DIFFUSIVE PRECURSOR SUPPLY TO AN IRRADIATED DISC

1. Premises and conventions

A precursor gas adsorbs on a flat surface. An electron beam dissociates the adsorbed molecules inside a disc of radius a. Let n(r) be the number of intact adsorbed molecules per unit area at distance r from the disc centre.

(a) The state is steady, and n depends on r alone.
(b) Gas molecules arrive with flux Φ. A molecule that meets a free site sticks with probability s. With N sites per unit area, the adsorption rate per area is sΦ(1 − n/N).
(c) An adsorbed molecule desorbs at rate 1/τ.
(d) The electron flux is f for r < a and zero for r > a. The cross-section σ is defined per incident electron, so that the dissociation rate per molecule is σf inside the disc and zero outside.
(e) Molecules diffuse with one constant D on the whole surface. The current density is −D dn/dr, counted positive outward.
(f) Dissociation products occupy no sites and leave s, τ, D and the flatness of the surface unchanged. Temperature is uniform.
(g) Far from the disc, n stays bounded.

2. Balance equation

Diffusion, adsorption, desorption and dissociation add to zero:

D (1/r) d/dr(r dn/dr) + sΦ(1 − n/N) − n/τ − σf n = 0 for r < a,

and the same without the last term for r > a. Write J = sΦ and collect the terms proportional to n:

D (1/r) d/dr(r dn/dr) + J − k n = 0,   (1)

kₒ = J/N + 1/τ outside,
kᵢ = kₒ + σf inside.

Without diffusion, (1) gives the local equilibrium densities

n₁ = J/kᵢ inside, n₂ = J/kₒ outside.

Since kᵢ > kₒ, n₁ < n₂. Define the diffusion lengths

Lᵢ = √(D/kᵢ), Lₒ = √(D/kₒ).

The four quantities are linked, because J and D are common to both regions:

n₁/n₂ = kₒ/kᵢ = Lᵢ²/Lₒ².   (2)

3. Solutions in each region

Put n = n_eq + y, with n_eq = n₁ or n₂, and x = r/L with the L of the region. The constant J cancels, and (1) becomes

(x y′)′ = x y.   (3)

Two independent solutions are the modified Bessel functions

I₀(x) = Σ (x/2)^(2j)/(j!)², j = 0, 1, 2, …
K₀(x) = ∫ exp(−x cosh t) dt, t from 0 to ∞.

Check of I₀: the operator (1/x)(x y′)′ turns x^(2j) into (2j)² x^(2j−2). Term j of the series therefore becomes term j − 1, and the term j = 0 gives zero. The sum reproduces itself.

Check of K₀: differentiation under the integral gives

y″ + y′/x − y = ∫ (sinh²t − cosh t/x) exp(−x cosh t) dt
= −(1/x) [sinh t exp(−x cosh t)] from t = 0 to ∞ = 0.

Define I₁ = I₀′ and K₁ = −K₀′. For x > 0 all four functions are positive. I₀ rises from 1 without bound; K₀ falls to zero. From (3),

(x I₁)′ = x I₀, (x K₁)′ = −x K₀.   (4)

Inside: a term C K₀(r/Lᵢ) would carry through a small circle of radius r the outward current 2πD C (r/Lᵢ) K₁(r/Lᵢ). Since x K₁(x) → 1 for x → 0, this current tends to 2πD C. It would need a point source at the centre, which the premises do not contain. Hence C = 0 and

n(r) = n₁ + A I₀(r/Lᵢ), r < a.   (5)

Outside: a term in I₀(r/Lₒ) is unbounded and violates (g). Hence

n(r) = n₂ − B K₀(r/Lₒ), r > a.   (6)

4. Matching at the rim

A jump of n at r = a would mean an infinite current density, so n is continuous. For the slope, multiply (1) by r and integrate from a − ε to a + ε:

D [r dn/dr] = ∫ r (k n − J) dr.

The integrand is bounded, so the right side vanishes as ε → 0. With the same D on both sides, dn/dr is continuous.

Write p = a/Lᵢ and q = a/Lₒ. The two conditions are

n₁ + A I₀(p) = n₂ − B K₀(q),   (7)
(A/Lᵢ) I₁(p) = (B/Lₒ) K₁(q).   (8)

The right side of (8) is positive for B > 0 because the minus sign in (6) meets K₀′ = −K₁. Solve (8) for B:

B = A (Lₒ/Lᵢ) I₁(p)/K₁(q).   (9)

Insert this in (7) and collect A:

A [I₀(p) + (Lₒ/Lᵢ) I₁(p) K₀(q)/K₁(q)] = n₂ − n₁.

The bracket is positive, so A is determined uniquely:

A = (n₂ − n₁) / [I₀(a/Lᵢ) + (Lₒ/Lᵢ) I₁(a/Lᵢ) K₀(a/Lₒ)/K₁(a/Lₒ)].   (10)

Equations (5) and (10) are the density inside the disc; (6) and (9) give it outside.

5. Consequences

Shape. From n₂ > n₁ follow A > 0 and B > 0. The density rises with r in both regions and tends to n₂ far away. Everywhere n₁ < n < n₂. If each dissociation leaves the same deposit volume V where it happens, the growth rate is Vσf n(r), and the ratio of rim growth to centre growth is n(a)/n(0), which exceeds 1.

Small disc at fixed f. For p, q → 0, I₁(p) behaves as p/2, K₀(q) as −ln q and K₁(q) as 1/q. The second term in the bracket of (10) then behaves as −(Lₒ/Lᵢ)(p q/2) ln q and vanishes. Thus A → n₂ − n₁, and the density in the disc tends to n₂.

Large disc at fixed f. From (10), A < (n₂ − n₁)/I₀(p), which tends to zero. The centre density n₁ + A tends to n₁. At the rim, I₁(p)/I₀(p) → 1 and K₀(q)/K₁(q) → 1, so

n(a) → n₁ + (n₂ − n₁) Lᵢ/(Lᵢ + Lₒ).

With (2) this is

n(a)/n₂ → Lᵢ²/Lₒ² + (1 − Lᵢ²/Lₒ²) Lᵢ/(Lᵢ + Lₒ)
= Lᵢ²/Lₒ² + (Lₒ − Lᵢ)Lᵢ/Lₒ² = Lᵢ/Lₒ.

Hence n(a) → √(n₁n₂): the rim density tends to the geometric mean of the two equilibrium densities.

Mean density. By (4), the integral of r I₀(r/Lᵢ) from 0 to a is a Lᵢ I₁(p). The area average over the disc is therefore

n̄ = n₁ + (2/p) A I₁(p).   (11)

Supply. The number of dissociations per unit time is

W = πa² σf n̄.

The number of molecules entering per unit time across the rim by diffusion is

Q = 2πa D (dn/dr at r = a) = 2πa D A I₁(p)/Lᵢ.   (12)

Integration of (1) over the disc gives

Q + πa²(J − kₒn̄) = W.   (13)

The second term is the net adsorption inside the disc. It is positive because n̄ < n₂ = J/kₒ. Thus 0 < Q/W < 1, and Q/W is the share of the dissociated molecules replaced by surface diffusion.

6. Independent check at the centre

Let w = n₂ − n be the depletion. Since J = kₒn₂, equation (1) becomes

D∇²w − kₒw = −σf n inside, D∇²w − kₒw = 0 outside.

Dissociation thus acts as a distributed sink on a surface with the outside rate kₒ throughout. A point sink that removes g molecules per unit time produces, at distance ρ, the depletion g K₀(ρ/Lₒ)/(2πD): it satisfies the equation away from the sink, decays far away, and by x K₁(x) → 1 draws the inward current g through a vanishing circle. A ring of radius r and width dr removes 2πr σf n dr. Adding the rings gives

n₂ − n(0) = (σf/D) ∫ K₀(r/Lₒ) n(r) r dr, r from 0 to a.   (14)

This relation uses no matching condition, so it tests (10) separately.

7. Illustration: chromium hexacarbonyl, beam radius 10 nm

Given conditions: Cr(CO)₆ of molecular mass M = 220.06 amu, pressure P = 1 Pa at the surface, temperature T = 300 K, and beam current 1 nA spread uniformly over the disc.

Assumed model parameters: s = 1, N = 2.5 nm⁻², τ = 0.1 ms, D = 5 × 10⁶ nm²/s, σ = 0.02 nm². The results below are those of this model.

Step 1, fluxes. For an ideal gas in thermal equilibrium, Φ = P/√(2πMk_BT) = 1.03 × 10⁴ nm⁻² s⁻¹. The electron flux is the current divided by eπa², with e the elementary charge: f = 1.99 × 10⁷ nm⁻² s⁻¹.

Step 2, rates.
kₒ = 1.41 × 10⁴ s⁻¹
σf = 3.97 × 10⁵ s⁻¹
kᵢ = 4.11 × 10⁵ s⁻¹

Step 3, equilibrium densities and lengths.
n₁ = 0.0249 nm⁻², n₂ = 0.727 nm⁻²
Lᵢ = 3.49 nm, Lₒ = 18.8 nm
p = 2.87, q = 0.531

Step 4, amplitude from (10).
A = 0.0461 nm⁻²

Step 5, densities.
Centre: n(0) = n₁ + A = 0.0711 nm⁻²
Rim: n(a) = n₁ + A I₀(p) = 0.228 nm⁻²
Disc average from (11): n̄ = 0.138 nm⁻²

Step 6, check by (14). The left side divided by n₂ is 0.90228; numerical integration of the right side divided by n₂ gives 0.90228.

Step 7, supply and growth.
Dissociations per unit time: W = 1.72 × 10⁷ s⁻¹
Dissociations per incident electron: σn̄ = 0.00276
Share supplied across the rim: Q/W = 84.8 percent
Gain of the mean dissociation rate over a surface without diffusion: n̄/n₁ = 5.53
Ratio of rim growth to centre growth: n(a)/n(0) = 3.20

In this model, surface diffusion replaces more than half of the dissociated molecules, and the deposit starts with a raised rim.

How far does the depletion reach beyond the irradiated disc? The plot shows n(r) from (5) and (6) for a = 10 nm, a beam current of 1 nA and the other values of this section, together with the equilibrium densities n₁ and n₂. At the rim the density is only 31 percent of n₂, and it approaches n₂ only at several disc radii from the centre.

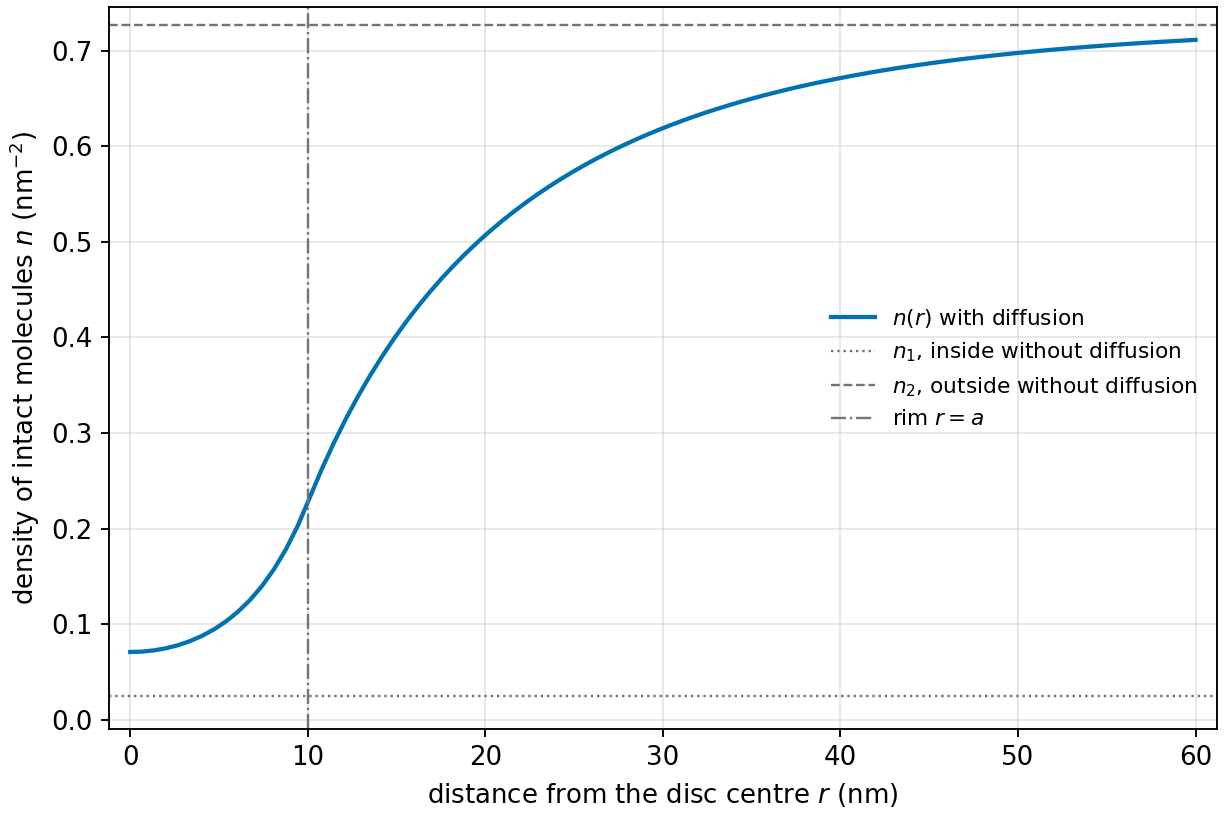

